\section*{Coincidence fringe of two coherently pumped pair sources}

Two waveguides $a$ and $b$ are pumped by the same laser pulses, and each creates photon pairs by degenerate down-conversion. A phase $\varphi$ acts on the photons in arm $b$, and a balanced coupler then joins the arms. The five problems below lead to the probability that a pair leaves through different outputs, and apply it to periodically poled lithium niobate.

\subsection*{Premises and conventions}

\begin{itemize}
\item Each source emits into one spatial, spectral and polarisation mode. The two sources have the same mode apart from the waveguide in which it travels.
\item The pump is a classical field that is not depleted. It is removed before the phase section.
\item Fields vary as $e^{i(\beta z-\omega t)}$, so a longer optical path in arm $b$ means a larger $\varphi$. The phase section replaces $b^\dagger$ by $e^{i\varphi}b^\dagger$ in the state.
\item The coupler is lossless and symmetric, with outputs $c$ and $d$. It makes the replacements
\begin{equation}
a^\dagger\to\frac{c^\dagger+i\,d^\dagger}{\sqrt2},\qquad
b^\dagger\to\frac{i\,c^\dagger+d^\dagger}{\sqrt2}.
\label{eq:coupler}
\end{equation}
\item $|m,n\rangle$ has $m$ photons in the first mode and $n$ in the second, in the order $a,b$ before the coupler and $c,d$ behind it.
\end{itemize}

\subsection*{Problem 1: the state that the sources emit}

Source $a$ acts on the vacuum with the operator
\begin{equation}
S_a=\exp\!\left[\frac{r_a}{2}\left(e^{i\theta_a}a^{\dagger2}-e^{-i\theta_a}a^2\right)\right],
\end{equation}
where $r_a\ge0$ is proportional to the pump amplitude and $\theta_a$ contains the pump phase once. Source $b$ acts likewise. Find the part of the state that holds one pair. For equal sources, find the probability of $n$ pairs in total.

\paragraph{Solution.} The commutator of the exponent with $a$ is $-r_ae^{i\theta_a}a^\dagger$, and its commutator with $a^\dagger$ is $-r_ae^{-i\theta_a}a$. Summing the nested commutators gives
\begin{equation}
S_a\,a\,S_a^\dagger=a\cosh r_a-e^{i\theta_a}a^\dagger\sinh r_a .
\end{equation}
This operator annihilates $S_a|0\rangle$, because $a|0\rangle=0$. The state $\exp(\zeta a^{\dagger2}/2)|0\rangle$ obeys $a|\cdot\rangle=\zeta a^\dagger|\cdot\rangle$, so it meets the same condition when $\zeta=e^{i\theta_a}\tanh r_a$. Up to an overall phase,
\begin{equation}
S_a|0\rangle=\frac{1}{\sqrt{\cosh r_a}}\exp\!\left(\frac{e^{i\theta_a}\tanh r_a}{2}\,a^{\dagger2}\right)|0\rangle .
\end{equation}
Write $t_a=\tanh r_a$ and $t_b=\tanh r_b$. The terms of first order in $a^{\dagger2}$ and $b^{\dagger2}$ form the one-pair part. With $a^{\dagger2}|0\rangle=\sqrt2\,|2\rangle$, its normalised form is
\begin{equation}
|\psi_1\rangle=\frac{t_a|2,0\rangle+e^{i\theta}t_b|0,2\rangle}{\sqrt{t_a^2+t_b^2}},\qquad \theta=\theta_b-\theta_a .
\label{eq:onepair}
\end{equation}
Equal sources pumped in phase have $t_a=t_b$ and $\theta=0$, which gives $(|2,0\rangle+|0,2\rangle)/\sqrt2$.

For equal sources let $x=\tanh^2r$. One source emits $k$ pairs with probability
\begin{equation}
\sqrt{1-x}\;\frac{(2k)!}{(k!)^2}\left(\frac{x}{4}\right)^k .
\end{equation}
The series of these terms without the prefactor sums to $(1-x)^{-1/2}$. The product of two such series is $(1-x)^{-1}=\sum_n x^n$, so
\begin{equation}
p_n=(1-x)\,x^n .
\label{eq:pn}
\end{equation}
Among pulses that give any pair at all, the share with more than one pair is $x^2/x=x$. This is the sense in which a source is weak: $x\ll1$.

\subsection*{Problem 2: the single-photon fringe}

One photon enters the first port of a coupler of the form (\ref{eq:coupler}), whose outputs are the arms $a$ and $b$. It then passes the phase section and the second coupler. Find the probability that it leaves through $d$.

\paragraph{Solution.} Behind the first coupler and the phase section the photon is created by $(a^\dagger+ie^{i\varphi}b^\dagger)/\sqrt2$. The second coupler turns this into
\begin{equation}
\frac{1-e^{i\varphi}}{2}\,c^\dagger+\frac{i\,(1+e^{i\varphi})}{2}\,d^\dagger .
\end{equation}
The squared modulus of the second coefficient is
\begin{equation}
P_d=\frac{1+\cos\varphi}{2}.
\label{eq:single}
\end{equation}
The period in $\varphi$ is $2\pi$. This is the reference for the pair fringe.

\subsection*{Problem 3: the pair fringe}

Equal sources are pumped in phase, and one pair has been emitted. Find the probability $P_{cd}$ that one photon leaves through each output, and the probabilities of the other outcomes.

\paragraph{Solution.} The phase section acts on each photon in arm $b$, so the component with two photons there gains $e^{2i\varphi}$. The state in front of the coupler is
\begin{equation}
\frac{|2,0\rangle+e^{2i\varphi}|0,2\rangle}{\sqrt2}
=\frac12\left(a^{\dagger2}+e^{2i\varphi}b^{\dagger2}\right)|0\rangle .
\end{equation}
The squares of the replacements (\ref{eq:coupler}) are
\begin{equation}
a^{\dagger2}\to\frac{c^{\dagger2}-d^{\dagger2}}{2}+i\,c^\dagger d^\dagger,\qquad
b^{\dagger2}\to-\frac{c^{\dagger2}-d^{\dagger2}}{2}+i\,c^\dagger d^\dagger .
\end{equation}
The split terms carry the same sign and add at $\varphi=0$. The terms with both photons in one output carry opposite signs and cancel there. With $1+e^{2i\varphi}=2e^{i\varphi}\cos\varphi$ and $1-e^{2i\varphi}=-2ie^{i\varphi}\sin\varphi$, the output state is
\begin{equation}
i e^{i\varphi}\left[\cos\varphi\,|1,1\rangle-\sin\varphi\,\frac{|2,0\rangle-|0,2\rangle}{\sqrt2}\right].
\end{equation}
Hence
\begin{equation}
P_{cd}=\cos^2\varphi=\frac{1+\cos2\varphi}{2},\qquad
P_{cc}=P_{dd}=\frac{\sin^2\varphi}{2}.
\label{eq:pair}
\end{equation}
The three probabilities add up to 1. The period of $P_{cd}$ in $\varphi$ is $\pi$, half that of (\ref{eq:single}). The factor 2 comes from the two photons that pass the phase section together.

The pair fringe runs through two full periods while the single-photon fringe runs through one, and at $\varphi=\pi$ the pair fringe is back at its maximum where the single-photon fringe has its minimum. The curves show $P_{cd}$ from (\ref{eq:pair}), for equal sources pumped in phase, and $P_d$ from (\ref{eq:single}) against the phase $\varphi$.

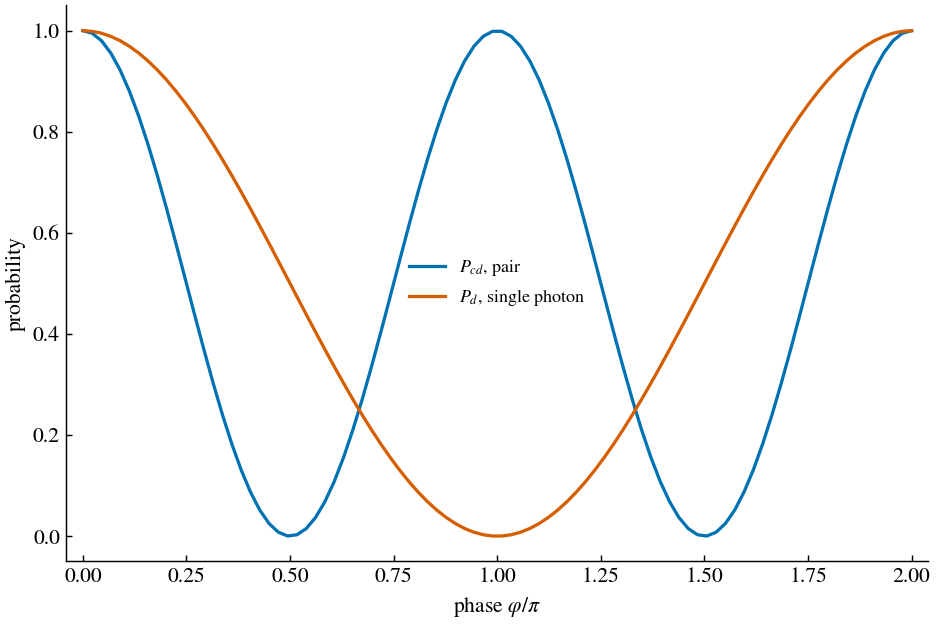

\subsection*{Problem 4: pump phase and unequal sources}

Repeat the calculation for the general one-pair state (\ref{eq:onepair}). What happens if $\theta$ is random, and what happens if a coupler of the form (\ref{eq:coupler}) divides the pump with no further correction of its phase?

\paragraph{Solution.} Problem 3 shows that $|2,0\rangle$ and $|0,2\rangle$ each reach $|1,1\rangle$ with amplitude $i/\sqrt2$. The total amplitude is therefore
\begin{equation}
\frac{i}{\sqrt2}\;\frac{t_a+t_b\,e^{i(2\varphi+\theta)}}{\sqrt{t_a^2+t_b^2}},
\end{equation}
and its squared modulus is
\begin{equation}
P_{cd}=\frac{1+V\cos(2\varphi+\theta)}{2},\qquad
V=\frac{2t_at_b}{t_a^2+t_b^2}.
\label{eq:general}
\end{equation}
$V$ is the visibility, the difference of maximum and minimum divided by their sum. It equals 1 for $t_a=t_b$.

If $\theta$ is spread evenly over a full turn from pulse to pulse, the cosine averages to zero and $P_{cd}=1/2$ at every $\varphi$.

If the pump enters the first port of the dividing coupler, the pump in arm $b$ carries the factor $i$. The pair amplitude contains the pump amplitude once, so $\theta=\pi/2$ and, for $V=1$, $P_{cd}=(1-\sin2\varphi)/2$. A pump phase of $-\pi/2$ added in arm $b$ restores $\cos^2\varphi$.

\subsection*{Problem 5: two periodically poled lithium niobate waveguides}

A model device has two periodically poled lithium niobate waveguides pumped at a vacuum wavelength of $\lambda_p=$ 775 nm. Its parameters are assumed:

\begin{itemize}
\item The effective index at the pump wavelength exceeds that at the pair wavelength by $\Delta n=$ 0.04.
\item The phase section has length $L_h=$ 2 mm. Heating it by $\Delta T$ lengthens its optical path by $\kappa L_h\Delta T$, with $\kappa=$ 4 × 10⁻⁵ K$^{-1}$. At $\Delta T=0$ the phase $\varphi$ is zero.
\item Each source has $r=$ 0.1, and the pulse rate is $f=$ 10⁸ s$^{-1}$.
\item Behind the coupler each photon is detected with probability $\eta=$ 0.5, independently of the other.
\end{itemize}

The pumps are in phase at the waveguide inputs. Find (a) the poling period, (b) the heating per fringe, (c) the coincidence rate, (d) the effect of a displaced poling pattern and (e) the effect of an uneven pump.

\paragraph{Solution (a).} Energy conservation gives both photons the wavelength $\lambda=2\lambda_p=$ 1550 nm. A pair created at position $z$ has an amplitude proportional to $g(z)e^{i\Delta\beta z}$. Here $g=\pm g_0$ is the nonlinear coefficient with the sign of the domain, and
\begin{equation}
\Delta\beta=\beta_p-2\beta_s=\frac{2\pi\,\Delta n}{\lambda_p},
\end{equation}
where $\beta_p$ and $\beta_s$ belong to the pump and to one photon of the pair. The first Fourier order of the poling cancels this mismatch if the period is
\begin{equation}
\Lambda=\frac{2\pi}{\Delta\beta}=\frac{\lambda_p}{\Delta n},
\end{equation}
which is 19.4 $\mu$m in the model.

\paragraph{Solution (b).} The heated section gives $\varphi=2\pi\kappa L_h\Delta T/\lambda$. The pair fringe repeats when $\varphi$ grows by $\pi$, that is, when the optical path grows by $\lambda/2=\lambda_p$. The heating per pair fringe is
\begin{equation}
T_2=\frac{\lambda_p}{\kappa L_h},
\end{equation}
or 9.69 K. A single photon of wavelength $\lambda$ in the interferometer of Problem 2 needs $T_1=2T_2$, or 19.4 K. Equations (\ref{eq:single}) and (\ref{eq:pair}) then give:

\begin{center}
\begin{tabular}{cccc}
$\varphi$ & $\Delta T$ (K) & $P_{cd}$, pair & $P_d$, single photon\\
\hline
$0$ & 0 & 1 & 1\\
$\pi/2$ & 4.84 & 0 & 1/2\\
$\pi$ & 9.69 & 1 & 0\\
$3\pi/2$ & 14.5 & 0 & 1/2\\
$2\pi$ & 19.4 & 1 & 1
\end{tabular}
\end{center}

\paragraph{Solution (c).} By (\ref{eq:pn}) a pulse yields one pair with probability $p_1=x(1-x)$, here 0.00984. Both photons of a split pair are detected with probability $\eta^2$. The coincidence rate from one-pair pulses is
\begin{equation}
R=f\,\eta^2\,x(1-x)\cos^2\varphi ,
\end{equation}
with a maximum of 2.46 × 10⁵ s$^{-1}$. Of the pulses that emit pairs, a share $x=$ 0.00993 holds more than one pair and is not counted in $R$.

\paragraph{Solution (d).} Let the poling pattern in waveguide $b$ be displaced by $\delta$ along the propagation direction, while both waveguides keep the same ends and hold a whole number $N$ of periods. With $u=2\pi z/\Lambda$ and $s=2\pi\delta/\Lambda$, one period contributes
\begin{equation}
\int_s^{s+\pi}e^{iu}\,du-\int_{s+\pi}^{s+2\pi}e^{iu}\,du=4i\,e^{is}.
\end{equation}
All $N$ periods contribute the same value, so the displacement leaves the size of the pair amplitude unchanged and adds the phase $\theta=2\pi\delta/\Lambda$. Equation (\ref{eq:general}) with $V=1$ becomes
\begin{equation}
P_{cd}=\cos^2\!\left(\varphi+\frac{\pi\delta}{\Lambda}\right).
\end{equation}
A displacement by half a period exchanges maxima and minima, since it reverses every domain. For an assumed $\delta=$ 1000 nm, $\theta$ is 0.324 rad. The maximum that lay at $\Delta T=0$ moves to $-T_2\delta/\Lambda$, or −0.500 K. Sources pumped in phase therefore give $\cos^2\varphi$ when their poling patterns are aligned as well.

\paragraph{Solution (e).} Let the patterns be aligned again, and let waveguide $a$ receive an assumed share $q=$ 0.4 of an unchanged total pump power. Since $r_a$ and $r_b$ are proportional to the pump amplitudes,
\begin{equation}
r_a=r\sqrt{2q},\qquad r_b=r\sqrt{2(1-q)} .
\end{equation}
Equation (\ref{eq:general}) gives $V=$ 0.9801. At the minimum of the fringe, a fraction $(1-V)/2=$ 0.00997 of the single pairs still splits. The period stays at $T_2$, because $V$ does not enter the argument of the cosine.